# Acceptor solubility and the Fermi level: gallium in silicon with arsenic

Substitutional gallium in silicon is an acceptor: once ionised it carries charge $-1$. Arsenic is the donor, with charge $+1$ when ionised. Let $C_A$ be the equilibrium concentration of ionised gallium for a fixed gallium source, $N_D$ the prescribed concentration of arsenic, and $n$ and $p$ the electron and hole concentrations. The result is

$$
C_A=\frac{K}{p},\qquad
p=\frac{-N_D+\sqrt{N_D^2+4\,(K+n_i^2)}}{2},
$$

where $n_i$ is the intrinsic carrier concentration and $K$ is a constant at fixed temperature and fixed source. Arsenic raises the ionised gallium solubility.

## Conventions and shared premises

- $T$ is the temperature and $k$ the Boltzmann constant. All energies refer to one common zero.
- $\Delta\mu=\mu_{\mathrm{Ga}}-\mu_{\mathrm{Si}}$ is the difference of the atomic chemical potentials set by the source. It is held fixed while $N_D$ varies.
- $g_A$ is the change in free energy of the crystal when the silicon atom on one chosen site is replaced by an ionised gallium atom. The entropy of choosing the site is not included.
- $N_s$ is the density of lattice sites. $N_c$ and $N_v$ are the effective densities of states at the band edges $E_c$ and $E_v$.
- Gallium is dilute, carriers obey Boltzmann statistics, and all arsenic is ionised. There are no gallium–arsenic pairs or clusters, and $g_A$, $E_c$ and $E_v$ do not depend on doping.

We write $S=K+n_i^2$ throughout.

## Route 1: chemical equilibrium and neutrality

**Step 1: balance for gallium.** Placing one ionised gallium atom on a site takes a gallium atom from the source, returns a silicon atom, and takes an electron at the Fermi level $E_F$. For dilute gallium, the free energy including site entropy balances when

$$
g_A+kT\ln\frac{C_A}{N_s}=\Delta\mu+E_F .
$$

Hence

$$
C_A=N_s\,e^{-(g_A-\Delta\mu-E_F)/kT}.
$$

**Step 2: eliminate the Fermi level.** Boltzmann statistics give

$$
p=N_v\,e^{-(E_F-E_v)/kT},\qquad n=N_c\,e^{-(E_c-E_F)/kT}.
$$

In the products $C_Ap$ and $np$ the Fermi level cancels:

$$
C_A\,p=N_sN_v\,e^{-(g_A-\Delta\mu-E_v)/kT}\equiv K,
\qquad
np=N_cN_v\,e^{-(E_c-E_v)/kT}\equiv n_i^2 .
$$

**Step 3: impose neutrality.** Positive and negative charge are equal:

$$
p+N_D=n+C_A=\frac{n_i^2+K}{p}.
$$

Multiplying by $p$ gives

$$
p^2+N_D\,p-S=0 .
$$

The product of the two roots is $-S<0$, so one root is positive and the other negative. The positive root is the stated $p$, and $C_A=K/p$ follows from step 2.

## Route 2: counting neutral configurations

This route uses neither a Fermi level nor the mass-action laws. It sums over the particle numbers in a volume $V$ and admits the neutral configurations alone.

**Step 1: statistical weights.** Let $V$ hold $D=N_DV$ ionised donors, $i$ electrons, $j$ holes and $l$ ionised gallium atoms. Treating each mobile or exchangeable species as an ideal dilute gas gives the weight

$$
\frac{(aV)^i}{i!}\,\frac{(bV)^j}{j!}\,\frac{(cV)^l}{l!},\qquad i+l=j+D,
$$

with

$$
a=N_ce^{-E_c/kT},\quad b=N_ve^{E_v/kT},\quad c=N_se^{-(g_A-\Delta\mu)/kT}.
$$

Moving the zero of electron energy multiplies every allowed weight by the same factor, because $i+l-j=D$ is fixed. The products $ab=n_i^2$ and $bc=K$ are the same constants as in Route 1.

**Step 2: sum over the negative species.** At fixed $j$, the binomial theorem gives

$$
\sum_{i+l=j+D}\frac{(aV)^i(cV)^l}{i!\,l!}=\frac{[(a+c)V]^{j+D}}{(j+D)!}.
$$

Since $b(a+c)=S$, the hole number has, up to a factor independent of $j$, the weight

$$
w_D(j)=\frac{z^{2j}}{j!\,(j+D)!},\qquad z=V\sqrt{S}.
$$

**Step 3: two exact relations.** Let $Z_D=\sum_{j\ge0} w_D(j)$ and let $J_D$ be the mean of $j$. Cancelling $j$ against $j!$ and shifting the index gives $J_D=z^2Z_{D+1}/Z_D$. Cancelling $j+D+1$ against $(j+D+1)!$ gives $J_{D+1}+D+1=Z_D/Z_{D+1}$. Their product is

$$
J_D\,(J_{D+1}+D+1)=z^2 .
$$

Cancelling both factors at once gives $\langle j(j+D)\rangle_D=z^2$, so

$$
J_D(J_D+D)=z^2-\operatorname{var}(j)<z^2 .
$$

**Step 4: bracket the mean.** The weights satisfy $w_{D+1}(j)=w_D(j)/(j+D+1)$. The extra factor decreases with $j$, so its covariance with $j$ is negative and $J_{D+1}<J_D$. The first relation of step 3 then yields $J_D(J_D+D+1)>z^2$.

Let $P(D)$ be the positive root of $x^2+Dx=z^2$. The two inequalities become

$$
P(D+1)<J_D<P(D).
$$

**Step 5: large volume.** Divide by $V$ and let $V\to\infty$ at fixed $N_D$. The lower bound is the positive root of $x^2+(N_D+1/V)x=S$ and the upper bound is that of $x^2+N_Dx=S$. They meet, so $p=\lim J_D/V$ obeys

$$
p\,(p+N_D)=S,
$$

which gives the stated $p$.

**Step 6: gallium's share.** Among the $j+D$ negative particles, each is gallium with probability $c/(a+c)=K/S$. Therefore

$$
C_A=(p+N_D)\frac{K}{S}=\frac{K}{p}.
$$

## What the result says

**Donors raise the solubility.** Differentiating the quadratic gives $dp/dN_D=-p^2/(p^2+S)$, and so

$$
\frac{dC_A}{dN_D}=\frac{K}{p^2+S}>0 .
$$

The slope rises from $K/(2S)$ at $N_D=0$ towards $K/S$ as $N_D\to\infty$. It stays below 1, so each added donor brings in less than one ionised acceptor.

**The Fermi level carries the effect.** Let $E_i$ be the Fermi level at which $p=n=n_i$. Then

$$
C_A=C_i\,e^{(E_F-E_i)/kT},\qquad C_i=\frac{K}{n_i}.
$$

Setting $p=n_i$ in the quadratic gives $N_D=C_i$. At that donor concentration $C_A=N_D$, and the crystal passes from $p>n$ to $n>p$.

## Worked model

Take $T=$ 1300 K, an assumed $n_i=$ 10¹⁹ cm$^{-3}$ and an assumed $C_i=$ 3 × 10¹⁹ cm$^{-3}$. The numbers below belong to this model. It has $K=$ 3.00 × 10³⁸ cm$^{-6}$.

| $N_D$ (cm$^{-3}$) | $p$ (cm$^{-3}$) | $C_A$ (cm$^{-3}$) | $E_F-E_i$ (meV) |
|---|---|---|---|
| 0 | 2.00 × 10¹⁹ | 1.50 × 10¹⁹ | −77.7 |
| 10¹⁹ | 1.56 × 10¹⁹ | 1.92 × 10¹⁹ | −49.9 |
| 3 × 10¹⁹ | 1.00 × 10¹⁹ | 3.00 × 10¹⁹ | 0 |
| 10²⁰ | 3.85 × 10¹⁸ | 7.79 × 10¹⁹ | 107 |

From the first row to the last, the ionised gallium solubility grows by a factor of 5.19. The slope $dC_A/dN_D$ starts at 0.375 and tends to 0.750.

How much arsenic does it take to raise the gallium solubility appreciably? The plot shows $C_A$, $p$ and $n$ against $N_D$ on logarithmic axes, with $n_i=$ 10¹⁹ cm$^{-3}$ and $C_i=$ 3 × 10¹⁹ cm$^{-3}$ held fixed. At the lowest donor concentrations $C_A$ is nearly flat; it is already rising at the marked $N_D=C_i$, where $p$ and $n$ cross, and beyond that it climbs almost in proportion to $N_D$ while $p$ falls.

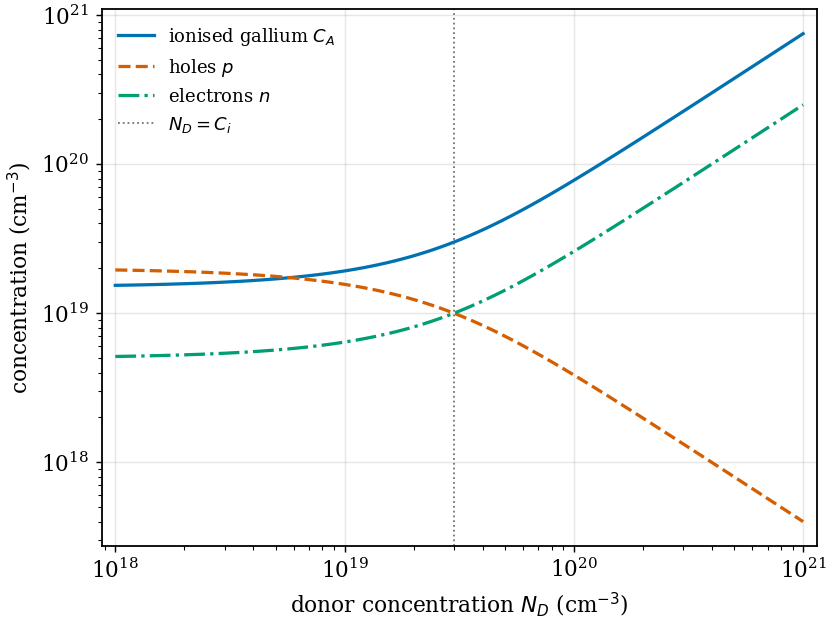

The third row also illustrates the bracket of Route 2. A volume with $D=$ 60 donors has $z=$ 40. Direct summation gives $J_D=$ 19.84, between $P(D+1)=$ 19.80 and $P(D)=$ 20.00.

## What each route assumes

Both routes use the shared premises above, in a uniform crystal at equilibrium with the gallium source.

| | Route 1 | Route 2 |
|---|---|---|
| Starting point | Equality of chemical potentials | Statistical weights of particle numbers |
| Electrons | One Fermi level common to bands and gallium | No Fermi level; its value cancels from the weights |
| Neutrality | Imposed on mean concentrations | Imposed on every configuration |
| Volume | Macroscopic from the start | Finite, then $V\to\infty$ at fixed $N_D$ |
| Origin of $C_Ap=K$ | Cancellation of $E_F$ | Gallium's share of the negative particles |